# Moments of the square-lattice band and the Gaussian limit

## Problem

A model two-dimensional semiconductor channel has one orbital per site on an infinite square lattice. The orbitals are orthonormal, the on-site energy is zero, and the hopping matrix element between nearest neighbours is $-t$, with an assumed $t$ = 0.2 eV. All other matrix elements vanish.

1. Find the second moment $M_2$ and fourth moment $M_4$ of the density of states, and the ratio $M_4/M_2^2$.
2. Extend the ratio to a hypercubic lattice in $d$ dimensions. Find the smallest $d$ for which it lies below the Gaussian value 3 by a fraction of at most 0.01.
3. Set $t=t_*/\sqrt{2d}$ and find the density of states as $d\to\infty$ at fixed $t_*$. What fraction of this Gaussian's weight lies outside the square-lattice band when both have the same variance?

**Conventions.** The density of states $\rho(E)$ is per site and per spin, so $\int\rho\,dE=1$. Its moments are $M_n=\int E^n\rho(E)\,dE$. Each $k_i$ is a wavevector component times the lattice constant, uniformly distributed over $(-\pi,\pi]$.

## Solution

### Step 1: Split the band into independent terms

A Bloch state acquires a phase $e^{\pm ik_i}$ for a hop along axis $i$. Summing over the $2d$ neighbours gives

$$E(\mathbf k)=\sum_{i=1}^{d}\varepsilon_i,\qquad \varepsilon_i=-2t\cos k_i .$$

The $k_i$ are independent, so averages of products of different $\varepsilon_i$ factorise.

**Pause and predict:** what are the averages of $\varepsilon_i$, $\varepsilon_i^2$ and $\varepsilon_i^4$?

Shifting $k_i$ by $\pi$ reverses the sign of $\varepsilon_i$, so its odd moments vanish. Since $\langle\cos^2k\rangle=1/2$ and $\langle\cos^4k\rangle=3/8$,

$$m_2=\langle\varepsilon_i^2\rangle=2t^2,\qquad m_4=\langle\varepsilon_i^4\rangle=6t^4 .$$

### Step 2: Add the terms

In $\langle E^2\rangle$ the cross terms vanish, leaving $M_2=d\,m_2=2dt^2$.

**Pause and predict:** which terms survive in $\langle E^4\rangle$?

Every axis must appear an even number of times. Either one axis appears four times, or two axes appear twice each. There are $d(d-1)/2$ pairs of axes, each with 6 orderings, so

$$M_4=d\,m_4+3d(d-1)m_2^2=3M_2^2+d\,(m_4-3m_2^2).$$

The bracket is the fourth cumulant of one term, $-6t^4$. The fourth cumulant of the band, $M_4-3M_2^2$, is therefore $d$ times that of one term: the cumulants add. Dividing by $M_2^2=4d^2t^4$ gives

$$\boxed{\frac{M_4}{M_2^2}=3-\frac{3}{2d}}$$

### Step 3: Insert the square lattice

For $d=2$:

- $M_2=4t^2$ = 4 × (0.2 eV)² = 0.160 eV²
- $M_4=36t^4$ = 36 × (0.2 eV)⁴ = 0.0576 eV⁴
- $M_4/M_2^2$ = (0.0576 eV⁴)/(0.160 eV²)² = **2.25**

The units cancel in the ratio, and so does $t$.

**Check by counting walks.** $M_4$ is the diagonal element of $H^4$ at one site, so it sums over closed four-step walks, each of weight $(-t)^4=t^4$. Walks along one axis number 6 for each of the two axes. Walks using both axes contain one step in each of the four directions, in $4!$ orders. The total is $2\times6+4!$ = 36, in agreement with $M_4$.

### Step 4: Find the required dimension

The fractional deficit from 3 is $[3/(2d)]/3=1/(2d)$. Requiring $1/(2d)\le$ 0.01 gives $d\ge$ 50, so the smallest dimension is **50**.

### Step 5: Take the Gaussian limit

**Pause and predict:** what happens to the variance $2dt^2$ if $t$ stays fixed as $d$ grows?

It diverges. With $t=t_*/\sqrt{2d}$ it stays at $t_*^2$. To find the shape, take the characteristic function, with $s$ in eV⁻¹. Independence turns it into a product:

$$\langle e^{isE}\rangle=\langle e^{is\varepsilon_1}\rangle^d=\left[1-\frac{s^2t_*^2}{2d}+O(d^{-2})\right]^d\longrightarrow e^{-s^2t_*^2/2}.$$

The inverse Fourier transform gives

$$\boxed{\rho(E)\to\frac{1}{\sqrt{2\pi}\,t_*}\exp\!\left(-\frac{E^2}{2t_*^2}\right)}$$

By Lévy's continuity theorem, the limit holds in the sense that the fraction of states in any fixed energy interval converges to the Gaussian value.

### Step 6: Compare with the square-lattice band

For $d=2$, $t_*=2t$ = 0.400 eV. The band edges lie at $\pm4t$ = ±0.800 eV, which is $\pm2t_*$.

**Pause and predict:** will the Gaussian's fourth moment be larger or smaller than the band's?

It is larger: $3t_*^4$ = 0.0768 eV⁴, against 0.0576 eV⁴. The Gaussian has tails beyond the band edges, with total weight

$$2\int_{2t_*}^{\infty}\frac{e^{-E^2/(2t_*^2)}}{\sqrt{2\pi}\,t_*}\,dE=\operatorname{erfc}(\sqrt2),$$

which equals **0.0455**. In $d$ dimensions the edges are at $\pm2dt=\pm\sqrt{2d}\,t_*$, so the outside weight is $\operatorname{erfc}(\sqrt d)$, which tends to zero as $d\to\infty$.

The square-lattice curve reaches zero at the band edge, where the Gaussian curve still stands at 0.0455. Each curve gives the fraction of states whose energy lies farther than $E$ from the band centre, for $d=2$ and $t$ = 0.2 eV, with both variances equal to $t_*^2$.

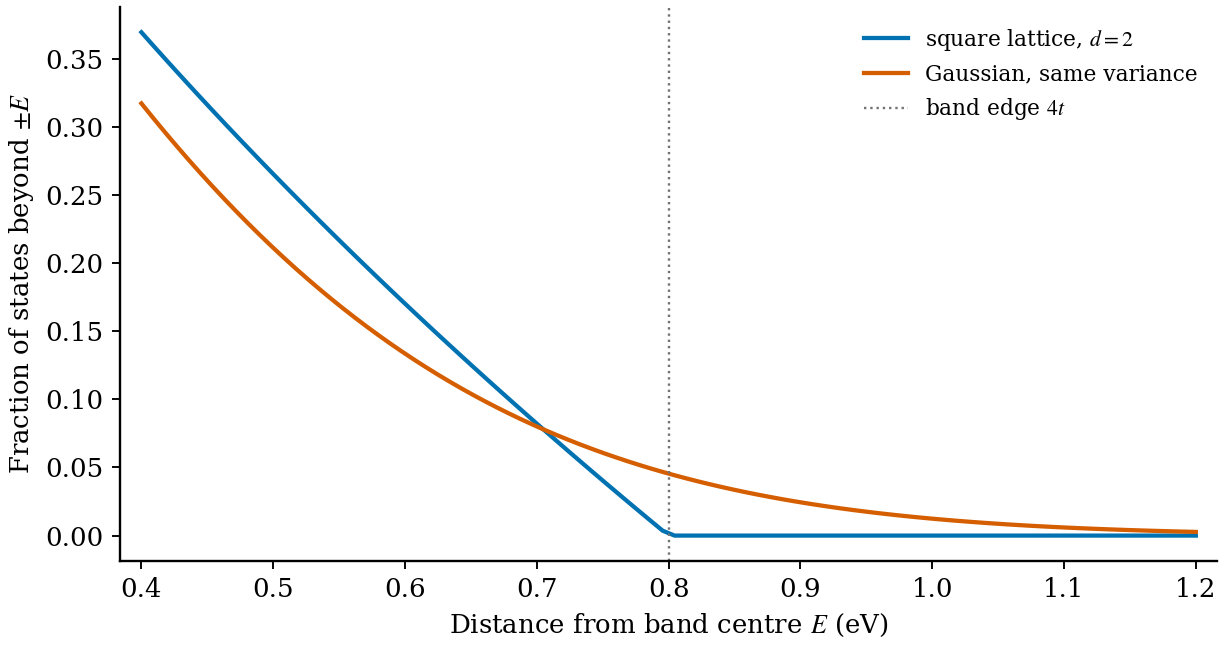

